Permeation through a stressed foil: the first correction between surface-limited and diffusion-limited flow

1. The relation and its premises

I take a foil that fills 0 ≤ z ≤ L, at uniform temperature T and in a steady state, with nothing depending on the coordinates in its plane. The face z = 0 sees H₂ as an ideal gas at pressure p, and the face z = L sees zero pressure. The concentration c counts dissolved H atoms per unit volume of the undeformed solid, and J is the flux of atoms toward the downstream face. Subscripts 1 and 2 mark the upstream and downstream faces. The solution is ideal, the diffusion coefficient D is constant, and the concentration in equilibrium with the gas follows Sieverts' law, cₛ = Kₛ√p.

Both faces have the same recombination coefficient K. My convention is that a face releases Kc² molecules, hence 2Kc² atoms, per unit area and time. The uptake from the gas is proportional to p and independent of c. It has to balance the release when c = cₛ, so it amounts to 2Kcₛ² atoms per unit area and time. The same flux crosses the upstream face, the bulk and the downstream face:

J = 2Kcₛ² − 2Kc₁² = D(c₁ − c₂)/L = 2Kc₂².   (1)

With c₁ = vcₛ, c₂ = ucₛ and W = 2KLcₛ/D, these equalities become

u² + v² = 1,   v − u = Wu².   (2)

Eliminating v = u(1 + Wu) gives

u² + u²(1 + Wu)² = 1,   J = 2Kcₛ²u².   (3)

The left side of the first equation grows with both u and W, so there is one positive root, and it falls as W rises. As W → 0, u² → 1/2 and J → Kcₛ² = KKₛ²p, which is proportional to p. As W → ∞, u → 0 and v → 1, so Wu² → 1 and J → Dcₛ/L, which is proportional to √p. From here on u, v and J₀ denote this solution and its flux.

2. Where the unstressed lattice enters

The assumption I examine is that the lattice carries no stress. It lets me write the chemical potential of a dissolved atom as μ = μ° + kT ln(c/c°), where k is Boltzmann's constant, c° is a reference concentration and μ° has the same value at every depth. Equation (1) uses this form twice. In the bulk, it turns a flux driven by the gradient of μ into Fick's law. At the faces, it makes the concentration decide which gas pressure the solid is in equilibrium with. Dropping the assumption therefore changes both the bulk law and the boundary conditions.

I let each dissolved atom dilate the lattice isotropically by a volume Ω, so that the stress-free strain is Ωc/3 in every direction. The solid is linearly elastic, its elastic constants do not depend on c, and tension counts as positive. The elastic energy per unit volume is a quadratic form in the elastic strain, which is the total strain less Ωc/3 on the diagonal. Its derivative with respect to that strain is the stress. Differentiating it with respect to c at fixed total strain thus adds −(Ω/3)(σxx + σyy + σzz) to μ.

I leave the gas load out of the mechanics and consider the laterally uniform part of the foil, away from its rim, with faces free of traction. Mechanical equilibrium then makes σxz, σyz and σzz vanish at every depth. I take the stress in the plane to be equibiaxial, σxx = σyy = σ(z). The chemical potential becomes

μ = μ° + kT ln(a/c°),   a = c exp φ,   φ = −2Ωσ/(3kT).   (4)

I call a the activity; it has the units of a concentration. Compression makes φ positive and raises μ at a given c.

The rates need two premises beyond (4). The first is that stress leaves the mobility D/(kT) unchanged. The bulk flux is then

J = −(Dc/kT) dμ/dz = −D(dc/dz + c dφ/dz) = −D exp(−φ) da/dz.   (5)

The second is that stress leaves the uptake from the gas unchanged, while the release is set by the local state of the solid at the face. By (4), a face with activity a is in equilibrium with gas at the pressure (a/Kₛ)². At that pressure it would take up 2Ka² atoms per unit area and time, so by detailed balance it releases 2Ka². Written in concentrations, the recombination coefficient has become K exp(2φ), which differs between the faces when their stresses differ. Written in activities, the faces remain equal.

3. The relation with stress

I multiply (5) by exp φ and integrate across the foil at constant J. With ⟨…⟩ for the average over the thickness, this gives JL⟨exp φ⟩ = D(a₁ − a₂), and (1) is replaced by

J = 2Kcₛ² − 2Ka₁² = D(a₁ − a₂)/(L⟨exp φ⟩) = 2Ka₂².   (6)

Here cₛ still stands for Kₛ√p, the equilibrium concentration of the unstressed solid. I mark quantities of the stressed foil with a prime and put a₁ = v′cₛ and a₂ = u′cₛ. Equation (6) has the form of (1), so

u′² + u′²(1 + W′u′)² = 1,   J = 2Kcₛ²u′²,   W′ = W⟨exp φ⟩.   (7)

No expansion in the stress has been made so far. The form of (3) survives, with W rescaled and with u′cₛ now the downstream activity. The downstream concentration is c₂ = u′cₛ exp(−φ₂).

One consequence needs no knowledge of the stress profile. Since exp φ ≥ 1 + φ, any profile with ⟨σ⟩ ≤ 0 has ⟨exp φ⟩ ≥ 1. Then W′ ≥ W, and because the root falls with rising W, J ≤ J₀. A foil whose mean stress is compressive or zero cannot pass more than the unstressed foil.

For the size of the change I need the response of u² to W. On the circle u² + v² = 1 I have dv/du = −u/v, and differentiating the logarithm of W = (v − u)/u² gives

d ln W/d ln u = −2 − u(u + v)/[v(v − u)].

Inverting this, I define the sensitivity

S = −d ln u²/d ln W = 2v(v − u)/(2v² − uv + u²).   (8)

The denominator exceeds the numerator by u(u + v), so 0 < S < 1. For small W, u and v tend to 1/√2 and v − u ≈ W/2, so S ≈ W/√2. For large W, S → 1. Because J₀ is proportional to pu² and W to √p, the local pressure exponent of the unstressed flux is d ln J₀/d ln p = 1 − S/2. The same S thus measures how far the foil has moved from surface-limited toward diffusion-limited flow.

To first order in φ, W′/W = 1 + ⟨φ⟩. With δJ = J − J₀ the first correction is

δJ/J₀ = −S⟨φ⟩ = 2SΩ⟨σ⟩/(3kT).   (9)

At this order the stress acts through its mean over the thickness, so the result depends on how the foil is held.

4. The stress in the foil

Let e(z) be the total strain in the plane, measured from the hydrogen-free, unstressed foil at temperature T. For strains that depend on z alone, the compatibility conditions require d²e/dz² = 0, so e = e₀ + e₁z. The elastic strain in the plane is ε = e − Ωc/3, and

σ = Mε = M(e₀ + e₁z − Ωc/3),   (10)

where M is the biaxial modulus. I model the foil as a cubic single crystal with its normal along [100] or [111], with elastic constants C₁₁, C₁₂ and C₄₄.

For the normal along [100], zero normal stress requires a normal elastic strain −2C₁₂ε/C₁₁. The stress in the plane is (C₁₁ + C₁₂)ε plus C₁₂ times that strain, so

M[100] = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (11)

For the normal along [111], I write the normal elastic strain as ε + w. In the cube axes the strain tensor then has diagonal elements ε + w/3 and off-diagonal elements w/3. The stress tensor has diagonal elements (C₁₁ + 2C₁₂)(ε + w/3) and off-diagonal elements 2C₄₄w/3. The normal stress is the diagonal element plus twice the off-diagonal one, and the stress in the plane is the diagonal element minus the off-diagonal one. Setting the normal stress to zero gives w = −3(C₁₁ + 2C₁₂)ε/(C₁₁ + 2C₁₂ + 4C₄₄) and σ = −2C₄₄w, so

M[111] = 6C₄₄(C₁₁ + 2C₁₂)/(C₁₁ + 2C₁₂ + 4C₄₄).   (12)

5. A foil bonded to a rigid support

My main case is a foil held at e₀ = e₁ = 0 by a rigid support that does not obstruct the gas. I take it to be unstressed at T before hydrogen is admitted. Then σ = −MΩc/3, and (4) gives

φ = γc/cₛ,   γ = 2MΩ²cₛ/(9kT).   (13)

The expansion parameter is γ, and I expand at fixed W. Since φ is already of first order, I may evaluate its mean on the unstressed profile, which is linear between vcₛ and ucₛ. That gives ⟨φ⟩ = γ(u + v)/2, and (9) becomes

δJ/J₀ = −γF,   F = S(u + v)/2 = v(v² − u²)/(2v² − uv + u²).   (14)

This is the correction I was after. The downstream activity changes by half as much in relative terms, because J is proportional to its square. The factor exp(−φ₂) contributes a further −γu to the concentration, so

δc₂/c₂ = −γ(F/2 + u).   (15)

I check the sign of (14) by a second route, in concentrations. With (13), the bulk law (5) reads J = −D(1 + γc/cₛ) dc/dz, so the stress gradient speeds up diffusion. Integrating this with x = c/cₛ and keeping the face conditions of (6) gives the closed set

Wu′² = x₁ − x₂ + γ(x₁² − x₂²)/2,
v′ = x₁ exp(γx₁),   u′ = x₂ exp(γx₂),   u′² + v′² = 1.   (16)

To first order x₁ = v′ − γv′² and x₂ = u′ − γu′², and the first line becomes

Wu′² = (v′ − u′)[1 + γ(u′ + v′)/2 − γ(u′ + v′)].

The positive term in the bracket is the faster diffusion. The negative term is the lower solubility of the compressed lattice, and it is twice as large. Their sum reproduces W′ = W[1 + γ(u + v)/2]. Had I corrected the diffusion law and left the faces as in (1), I would have found a correction of the right size and the wrong sign.

The limits of (14) follow from those of S. For small W, F ≈ W/2 and δJ/J₀ ≈ −γW/2, which is proportional to p because γ and W both grow as √p. For large W, F = 1/2 + u/4 + O(u²), so F approaches 1/2 from above and δJ/J₀ tends to −γ/2, proportional to √p. The ratio γ/W is independent of pressure, and the second limit is reached within the expansion when there is a range of p with W ≫ 1 and γ ≪ 1. Since S < 1 and u + v ≤ √2, the first-order correction obeys

|δJ/J₀| < γ/√2   (17)

for every W, whatever the values of K, D and L.

6. Other ways of holding the foil

If the support keeps the foil flat but lets it slide, then e₁ = 0 and the net force in the plane vanishes. The condition ⟨σ⟩ = 0 fixes e₀ = Ω⟨c⟩/3, so φ = γ(c − ⟨c⟩)/cₛ. The upstream side is compressed, the downstream side is stretched, and the first-order term (9) vanishes. The leading term is now ⟨exp φ⟩ − 1 = ⟨φ²⟩/2. A linear profile that spans v − u has the variance [(v − u)/2]²/3, so

δJ/J₀ = −(Sγ²/6)[(v − u)/2]².   (18)

The sign agrees with the inequality J ≤ J₀ of section 3. The downstream concentration still changes at first order: φ₂ = −γ(v − u)/2, and hence δc₂/c₂ = +γ(v − u)/2. The stretched face holds more hydrogen at an activity that is unchanged to this order.

If the foil is also free to bend, e₀ and e₁ follow from zero force and zero moment, ⟨σ⟩ = 0 and ⟨zσ⟩ = 0. For a linear concentration profile both conditions are met by e = Ωc/3, which makes σ vanish at every depth. Within linear elasticity, (3) then solves the coupled problem as it stands.

A bonded foil can also carry stress before hydrogen is admitted. If the support holds it at e = −η, then (10) adds −Mη to σ, and (9) adds

δJ/J₀ = −2SMΩη/(3kT)   (19)

to the correction (14). The two contributions are equal when η equals the mean hydrogen strain, Ωcₛ(u + v)/6.

7. Size in the setting

The setting is a palladium foil with L = 25 µm at T = 500 K, with p = 100 Pa of hydrogen upstream. I use the compiled room-temperature elastic constants listed by Blaschke, C₁₁ = 227.1 GPa, C₁₂ = 176.04 GPa and C₄₄ = 71.73 GPa, and assume that they hold at T.

Four further values are assumed parameters of my model: D = 10⁻⁹ m²/s, cₛ = 5 × 10²⁵ m⁻³ at the given pressure, Ω = 3 Å³, and a probability s = 10⁻³ that an incident molecule is taken up. The results below belong to this model foil and are not measured properties of palladium.

For molecules of mass m = 2.016 amu, kinetic theory gives the incident flux Γ = p/√(2πmkT) = 8.30 × 10²⁴ m⁻² s⁻¹. Equating the uptake 2sΓ to 2Kcₛ² gives K = sΓ/cₛ² = 3.32 × 10⁻³⁰ m⁴/s, and so W = 8.30.

The root of (3) is u = 0.285, with v = 0.959. The unstressed flux is J₀ = 1.35 × 10²¹ atoms m⁻² s⁻¹. It lies below both the surface limit, 8.30 × 10²¹ m⁻² s⁻¹, and the diffusion limit, 2.00 × 10²¹ m⁻² s⁻¹. The sensitivity is S = 0.785, the pressure exponent is 0.608, and F = 0.488.

The stress-dependent quantities for the two orientations are these:

Quantity | normal [100] | normal [111]
M in GPa | 130 | 288
γ | 0.00189 | 0.00417
Bonded, upstream stress in MPa | −6.24 | −13.8
Bonded, δJ/J₀ from (14), in percent | −0.0920 | −0.203
Bonded, δc₂/c₂ from (15), in percent | −0.0998 | −0.220
Sliding, δJ/J₀ from (18) | −5.28 × 10⁻⁸ | −2.58 × 10⁻⁷
Sliding, δc₂/c₂ in percent | 0.0635 | 0.140

In both orientations γ is below one hundredth, and the sliding foil's flux correction is less than a thousandth of the bonded foil's. To measure the error of the expansion I solve (16) numerically for the [111] foil. The flux falls by 0.2026 percent, against 0.2034 percent from (14). The higher orders thus amount to 0.39 percent of the correction.

By (7), a diffusion coefficient inferred from the flux through (3), with K and cₛ known, comes out as D/⟨exp φ⟩. For the bonded [111] foil it is too low by 0.259 percent.

The assumed uptake probability sets W and does not enter γ. Giving it other assumed values moves the bonded [111] foil through the crossover at a fixed γ:

s | W | S | F | δJ/J₀ in percent
10⁻⁵ | 0.0830 | 0.0554 | 0.0391 | −0.0163
10⁻⁴ | 0.830 | 0.357 | 0.248 | −0.103
10⁻³ | 8.30 | 0.785 | 0.488 | −0.203
10⁻² | 83.0 | 0.940 | 0.516 | −0.215
10⁻¹ | 830 | 0.982 | 0.507 | −0.212

The correction fades on the surface-limited side, where the flux is set by an uptake that stress leaves unchanged by premise. The last two rows show F above 1/2 and falling toward it. Every row respects the bound (17), which is 0.295 percent here.

The loss of flux climbs from nearly zero on the surface-limited side, passes a shallow maximum and settles toward γ/2 from above on the diffusion-limited side. The curves give −δJ/J₀ of the bonded foil from (14) against s, with γ held at 0.00189 for the normal along [100] and at 0.00417 for the normal along [111]. Along the axis W grows in proportion to s, and the setting, marked at W = 8.30, already lies close to the limit γ/2.

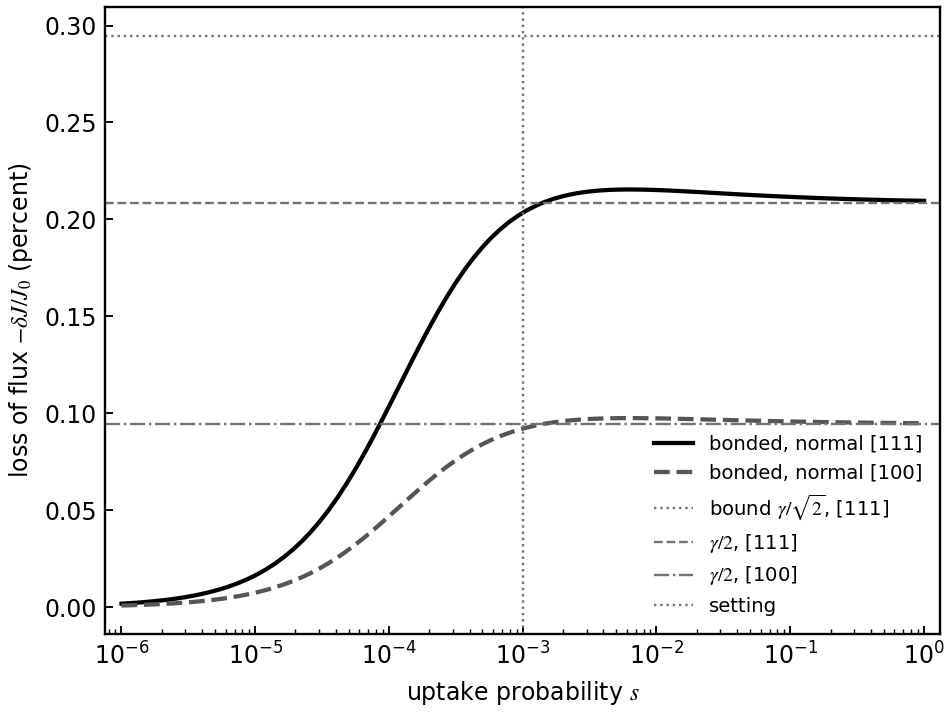

For the prestress term (19) I take a support that does not expand, with the foil bonded free of stress at T − ΔT, so that η = αΔT. I use the compiled linear expansion coefficient of palladium, α = 11.8 ppm/K at 293 K (Kaye and Laby), and assume that it holds at T. The flux of the [111] model foil then falls by a further 0.0772 percent for each kelvin of ΔT, to first order. The mean hydrogen strain is 3.11 × 10⁻⁵, which the thermal strain matches at ΔT = 2.63 K. For a larger ΔT, the term (19) exceeds the hydrogen's own term (14).

These results rest on a steady state, an unstressed solution that is ideal, linear elasticity with an isotropic dilatation, a mobility and an uptake independent of stress, and, for the expanded forms, |φ| ≪ 1. Under these premises, and with no prestress, dropping the assumption of an unstressed lattice lowers the flux of the bonded model foil by 0.092 percent for the normal along [100] and by 0.20 percent for the normal along [111].